Ten uncoupled harmonic coordinates are sampled classically with a cheap energy model. Each configuration is then reweighted by a Boltzmann factor to represent a better model, the target. Three cheap models are on offer:

- **P**: correct stiffness, every minimum displaced by 10 pm.
- **Q**: every minimum in place, stiffness too high by 16 N/m.
- **R**: half of each error, so 5 pm and 8 N/m.

Cover the legend. Using only the shapes, assign P, Q and R to the three curves, which show how many independent samples $N$ each model needs. Then decide which model you would sample with at 150 K, 400 K and 1500 K.

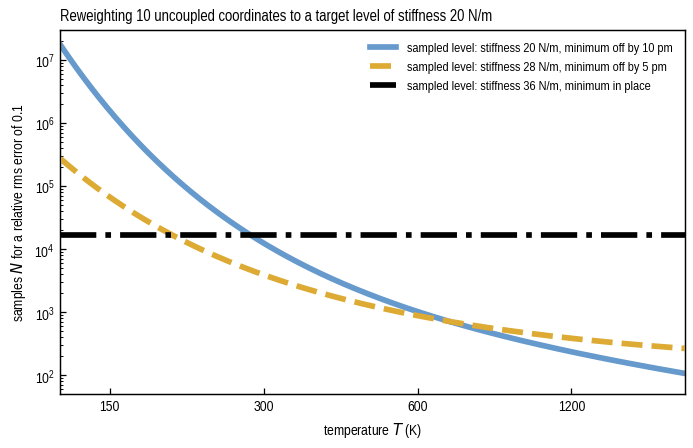

**The flat curve.** In a harmonic well the thermal width grows as $\sqrt{T}$. Two wells of different stiffness both widen this way, so the ratio of their widths never changes, and neither does their overlap if they share a centre. The black line is Q.

**The two falling curves.** A displacement is a fixed length. On cooling, the distributions shrink around separate centres and overlap less, so both P and R must rise to the left. To tell them apart, use $L=\ln(1+N/100)$, which measures how unevenly the weights are spread. For a pure displacement $L\propto 1/T$, so halving $T$ must square $1+N/100$.

Test blue. At 300 K it reads about $1.2\times10^4$, so $1+N/100\approx121$. Squared, this is about $1.5\times10^4$, which predicts $N\approx1.5\times10^6$ at 150 K. Check the curve there: it passes. Blue is P.

Test yellow. At 300 K it reads about $4\times10^3$, and $41^2\approx1700$ predicts $N\approx1.7\times10^5$ at 150 K. The curve lies clearly lower, near $7\times10^4$. Part of its $L$ therefore does not respond to temperature, the mark of a stiffness error. Yellow is R.

**How large is that part?** Write $L=a+b/T$. Then $a=2L(300\text{ K})-L(150\text{ K})$, which for yellow is $2\times3.7-6.6\approx0.8$. For black, all of $L$ is constant: $\ln(1+160)\approx5.1$. The constant $a$ is what the stiffness error would cost if the minima were aligned. Halving the excess stiffness cuts it to roughly a sixth. Since $L$ sits in an exponent, $N$ for aligned minima would drop from about 16 000 to little more than 100.

**The choice.** Follow the lowest curve from left to right. At 150 K it is Q, because correct positions matter most when the distributions are narrow. At 1500 K it is P, whose displacement is small beside the thermal width, while the stiffness errors of the other two remain. At 400 K it is R: two half-sized errors cost less than either full-sized one.

Read off the two temperatures at which your choice should change. The crossing of blue and black is not one of them, since yellow runs below both there.